\section*{Flat-plane condition for a Hubbard site in a magnetic field: what happens to the seam?}

I am trying to understand the flat-plane condition on the smallest system I can think of: one orbital with on-site repulsion $U$, holding fractional numbers $n_\uparrow$ and $n_\downarrow$ of electrons. Without a field, I get an energy surface over the unit square made of two planes that meet along $n_\uparrow+n_\downarrow=1$. Now I switch on a magnetic field, so that the two spin levels split. Does the seam turn within the square, or does it tilt in energy? Is the jump in slope across it still $I-A$, with $I$ the ionisation energy and $A$ the electron affinity of the one-electron site? And what becomes of the jump at the spin-unpolarised point, where the highest occupied and lowest unoccupied Kohn--Sham levels coincide? I would like to see a derivation, preferably two that do not lean on each other.

\section*{Answer}

The seam keeps its place in the square and tilts in energy. The slope jumps by $U$ at every point of it, the spin-unpolarised point included. In a field $I-A$ is larger than this jump by the Zeeman splitting, and the two agree at zero field.

\subsection*{Model and statement}

Let $\uparrow$ denote the spin direction that the field favours, and let $2b\ge 0$ be the Zeeman splitting. The Hamiltonian is
\begin{equation}
\hat H=\varepsilon_\uparrow \hat n_\uparrow+\varepsilon_\downarrow \hat n_\downarrow+U\hat n_\uparrow\hat n_\downarrow,
\qquad \varepsilon_\uparrow=\varepsilon-b,\quad \varepsilon_\downarrow=\varepsilon+b,\quad U>0 .
\end{equation}
Its four eigenstates are the empty site, the two singly occupied states and the doubly occupied state, with energies
\begin{equation}
E_0=0,\qquad E_\uparrow=\varepsilon-b,\qquad E_\downarrow=\varepsilon+b,\qquad E_2=2\varepsilon+U .
\end{equation}
The one-electron ground state has energy $E_\uparrow$, so that
\begin{equation}
I=E_0-E_\uparrow=-\varepsilon+b,\qquad A=E_\uparrow-E_2=-\varepsilon-b-U,\qquad I-A=U+2b .
\end{equation}

Write $n=n_\uparrow+n_\downarrow$ and $m=n_\uparrow-n_\downarrow$. Let $E(n_\uparrow,n_\downarrow)$ be the lowest average energy of any density matrix, mixtures of different electron numbers included, whose average spin populations are $n_\uparrow$ and $n_\downarrow$. The claim is that on the unit square
\begin{equation}
E(n_\uparrow,n_\downarrow)=\varepsilon n-bm+U\max(0,\,n-1),
\end{equation}
and that, on crossing $n=1$ towards larger $n$, each slope $\partial E/\partial n_\sigma$ rises by
\begin{equation}
U=I-A-2b .
\end{equation}

\subsection*{Derivation 1: minimising over ensemble weights}

The operators $\hat H$, $\hat n_\uparrow$ and $\hat n_\downarrow$ are all diagonal in the basis of the four eigenstates. The averages therefore depend on the density matrix through its diagonal elements $p_0,p_\uparrow,p_\downarrow,p_2$, which are non-negative and sum to one. The populations are
\begin{equation}
n_\uparrow=p_\uparrow+p_2,\qquad n_\downarrow=p_\downarrow+p_2 .
\end{equation}
Together with the normalisation these are three linear conditions on four weights. One weight stays free. Choose $p_2$ and solve for the others:
\begin{equation}
p_\uparrow=n_\uparrow-p_2,\qquad p_\downarrow=n_\downarrow-p_2,\qquad p_0=1-n+p_2 .
\end{equation}
The average energy becomes
\begin{equation}
\begin{aligned}
\langle\hat H\rangle&=(\varepsilon-b)(n_\uparrow-p_2)+(\varepsilon+b)(n_\downarrow-p_2)+(2\varepsilon+U)p_2\\
&=\varepsilon n-bm+Up_2 .
\end{aligned}
\end{equation}
The field multiplies $m$, which is fixed, so it has no say in the choice of $p_2$. That choice is limited by the signs of the four weights:
\begin{equation}
\max(0,\,n-1)\le p_2\le\min(n_\uparrow,n_\downarrow).
\end{equation}
This interval is never empty on the unit square, because $n_\downarrow\le 1$ gives $n-1\le n_\uparrow$, and likewise with the spins exchanged. For $U>0$ the energy increases with $p_2$, so the minimum sits at the lower end, $p_2=\max(0,n-1)$. A diagonal density matrix with these weights attains it. Inserting this value of $p_2$ gives the claimed energy.

The weights show what each plane is made of. For $n\le 1$ the doubly occupied state is absent, and the plane passes through the energies of the empty site and the two singly occupied states. For $n\ge 1$ the empty site is absent, and the plane passes through the energies of the two singly occupied states and the doubly occupied one.

The slopes follow by differentiation:
\begin{equation}
\frac{\partial E}{\partial n_\sigma}=
\begin{cases}
\varepsilon_\sigma, & n<1,\\
\varepsilon_\sigma+U, & n>1 .
\end{cases}
\end{equation}
Their difference is $U$, whatever the position along the seam and whatever the field. The two planes are equal where $U(n-1)=0$, a condition without $b$, so the seam does not turn in the square. Along it the energy is
\begin{equation}
E\big|_{n=1}=\varepsilon-bm .
\end{equation}
It drops by $2b$ from the $\downarrow$ corner, $m=-1$, to the $\uparrow$ corner, $m=1$. This is the tilt.

\subsection*{Derivation 2: cooling a thermal site}

Now let the site be in equilibrium at temperature $T>0$, with a separate chemical potential $\mu_\sigma$ for each spin. With $\beta=1/(k_{\mathrm B}T)$ and $w=e^{-\beta U}$, the Boltzmann weights have the ratios
\begin{equation}
\frac{p_\uparrow}{p_0}=e^{\beta(\mu_\uparrow-\varepsilon_\uparrow)},\qquad
\frac{p_\downarrow}{p_0}=e^{\beta(\mu_\downarrow-\varepsilon_\downarrow)},\qquad
\frac{p_2}{p_0}=w\,\frac{p_\uparrow}{p_0}\,\frac{p_\downarrow}{p_0}.
\end{equation}
The last ratio is a law of mass action,
\begin{equation}
p_0p_2=w\,p_\uparrow p_\downarrow ,
\end{equation}
from which both the field and the chemical potentials have dropped out.

Take populations strictly inside the unit square and measure the double occupation from a reference value:
\begin{equation}
p_2=\max(0,\,n-1)+\delta .
\end{equation}
Since $p_0=1-n+p_2$, one of $p_0$ and $p_2$ equals $\delta$ and the other equals $\delta+|n-1|$. The law of mass action reads
\begin{equation}
\delta\,(\delta+|n-1|)=w\,(a_\uparrow-\delta)(a_\downarrow-\delta),
\end{equation}
with $a_\uparrow=\min(n_\uparrow,1-n_\downarrow)$ and $a_\downarrow=\min(n_\downarrow,1-n_\uparrow)$, both positive. As $\delta$ grows from $0$ to the smaller of $a_\uparrow$ and $a_\downarrow$, the left side rises from zero and the right side falls to zero. There is one solution in between, and all four weights are positive there. The ratios above then fix $\mu_\uparrow$ and $\mu_\downarrow$, so a thermal state exists for every interior point.

Because $p_\uparrow+p_\downarrow\le 1$, the product $p_\uparrow p_\downarrow$ is at most $1/4$. Hence $\delta^2\le p_0p_2\le w/4$, or
\begin{equation}
0<\delta\le\tfrac12\,e^{-U/(2k_{\mathrm B}T)} .
\end{equation}
Averaging $\hat H$ gives the thermal energy
\begin{equation}
E_T=\varepsilon n-bm+U\max(0,\,n-1)+U\delta ,
\end{equation}
and its last term vanishes as $T\to 0$.

It remains to show that this limit is the lowest energy at the given populations. By the Gibbs variational principle the thermal state minimises $\langle\hat H\rangle-\sum_\sigma\mu_\sigma n_\sigma-TS$, where $S$ is the entropy. Among states with the same populations the middle term is constant, so the thermal state minimises $\langle\hat H\rangle-TS$. For four states $0\le S\le k_{\mathrm B}\ln 4$, and therefore
\begin{equation}
E\le E_T\le E+k_{\mathrm B}T\ln 4 .
\end{equation}
Both bounds close on $E$ as $T\to 0$, which proves the formula inside the square. On an edge, one population is 0 or 1, and the populations fix all weights. For $n_\downarrow=0$ the energy is $\varepsilon_\uparrow n_\uparrow$. For $n_\downarrow=1$ it is $\varepsilon_\downarrow+(\varepsilon_\uparrow+U)n_\uparrow$. Exchanging the spins gives the other two edges, and all four agree with the formula.

This route also yields the slopes without differentiating $E$. The free energy $F_T=E_T-TS$ has $\partial F_T/\partial n_\sigma=\mu_\sigma$, and the ratios give
\begin{equation}
\mu_\uparrow=\varepsilon_\uparrow+k_{\mathrm B}T\ln\frac{p_\uparrow}{p_0}
=\varepsilon_\uparrow+U+k_{\mathrm B}T\ln\frac{p_2}{p_\downarrow} .
\end{equation}
For $n<1$ the weights $p_\uparrow$ and $p_0$ tend to positive numbers, so the first form gives $\mu_\uparrow\to\varepsilon_\uparrow$. For $n>1$ the weights $p_2$ and $p_\downarrow$ do, and the second form gives $\mu_\uparrow\to\varepsilon_\uparrow+U$. On the seam $p_0=p_2$, and the mean of the two forms is
\begin{equation}
\mu_\uparrow=\varepsilon_\uparrow+\frac U2+\frac{k_{\mathrm B}T}{2}\ln\frac{p_\uparrow}{p_\downarrow}\;\longrightarrow\;\varepsilon_\uparrow+\frac U2 .
\end{equation}
The same holds with the spins exchanged. The slope climbs by $U$ across the seam and passes through the midpoint on it.

\subsection*{What each route assumes}

Both routes assume a single orbital, a field that acts through the Zeeman term along the spin quantisation axis, and ensembles that may mix electron numbers.

Derivation 1 further needs an energy that is linear in the weights, and $U>0$ to select the lower end of the interval. It uses neither temperature nor entropy.

Derivation 2 needs the Gibbs variational principle, a bounded entropy and the limit $T\to 0$. There $U>0$ enters through $w\to 0$.

The condition $U>0$ cannot be replaced by $I>A$. For $U<0$ the minimum in Derivation 1 moves to the upper end, $p_2=\min(n_\uparrow,n_\downarrow)$, and the seam becomes the other diagonal, $n_\uparrow=n_\downarrow$. Yet $I-A=U+2b$ is still positive if $2b>|U|$.

\subsection*{The Kohn--Sham levels and the gap}

On one site the non-interacting energy is $\varepsilon_\uparrow n_\uparrow+\varepsilon_\downarrow n_\downarrow$. The remainder is the Hartree-exchange-correlation energy $U\max(0,n-1)$, whose derivative shifts both Kohn--Sham levels by $0$ for $n<1$ and by $U$ for $n>1$.

The one-electron ground state in a field $b>0$ is the corner $(n_\uparrow,n_\downarrow)=(1,0)$. Approached from $n<1$, its levels are $\varepsilon_{\mathrm H}=\varepsilon-b$ and $\varepsilon_{\mathrm L}=\varepsilon+b$, and
\begin{equation}
I-A=(\varepsilon_{\mathrm L}-\varepsilon_{\mathrm H})+U=2b+U .
\end{equation}
This sum is also the kink of the ground-state energy as a function of $n$ alone. The path of lowest energy first fills $\uparrow$ with slope $\varepsilon-b$, then turns the corner and fills $\downarrow$ with slope $\varepsilon+b+U$. The seam contributes $U$, and the turn contributes $2b$.

At the spin-unpolarised point $(1/2,1/2)$ in a field, the populations must be held by constraining potentials $-\mu_\sigma$. Approached from $n<1$, $\mu_\sigma=\varepsilon_\sigma$, so both constrained levels lie at zero and $\varepsilon_{\mathrm H}=\varepsilon_{\mathrm L}$. With the same potentials both lie at $U$ for $n>1$. The jump survives although the Kohn--Sham gap is zero. At $b=0$ no spin-dependent constraint is needed, and this jump is the whole of $I-A$.

\subsection*{Numbers for a model quantum dot}

Take a single-orbital quantum dot in a semiconductor channel as the site, with assumed parameters $-\varepsilon=$ 25 meV, $U=$ 10 meV and $g$-factor 2, where $2b=g\mu_{\mathrm B}B$. In a field of 5 T:

\begin{itemize}
\item the seam drops by $2b=$ 0.579 meV from the $\downarrow$ to the $\uparrow$ corner;
\item $I=$ 25.3 meV and $A=$ 14.7 meV, so $I-A=$ 10.6 meV;
\item the slope jump along the seam is 10 meV.
\end{itemize}

At $(1/2,1/2)$ the law of mass action becomes $\delta=\sqrt w\,(1/2-\delta)$, so
\begin{equation}
\delta=\frac{\sqrt w}{2(1+\sqrt w)} .
\end{equation}
At 20 K this is 0.0260, below the bound of 0.0275, and it lifts the thermal energy above the seam by $U\delta=$ 0.260 meV. These values belong to the model dot.

How does the jump in slope emerge as the dot is cooled? The plot shows $\mu_\uparrow-\varepsilon_\uparrow$, which does not depend on the field, along the spin-unpolarised line $n_\uparrow=n_\downarrow=n/2$ for $U=$ 10 meV, at two temperatures and in the limit $T\to 0$. The smooth rise at 20 K sharpens on cooling towards a step of height $U$ at $n=1$, where both thermal curves pass through $U/2$.

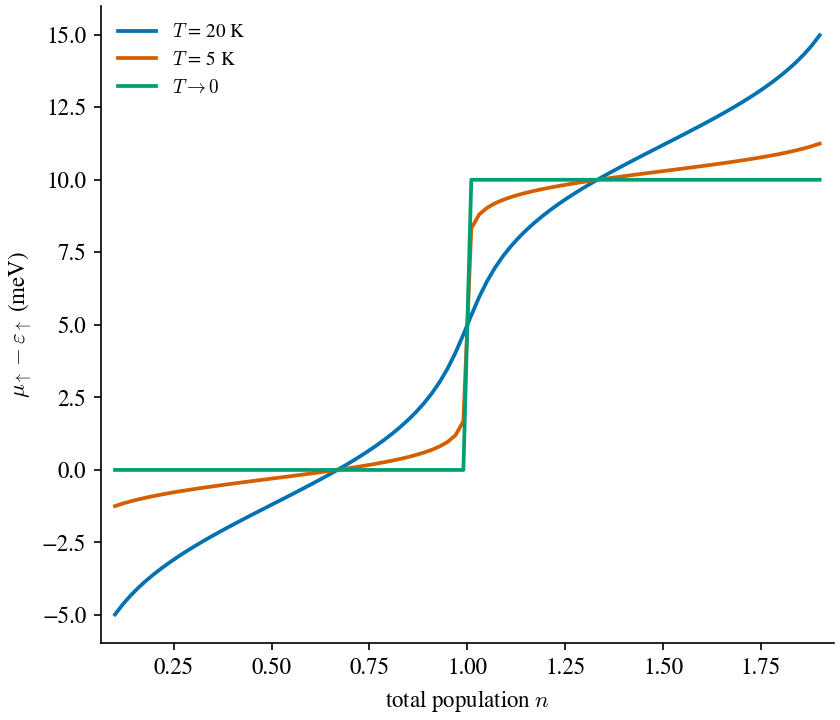

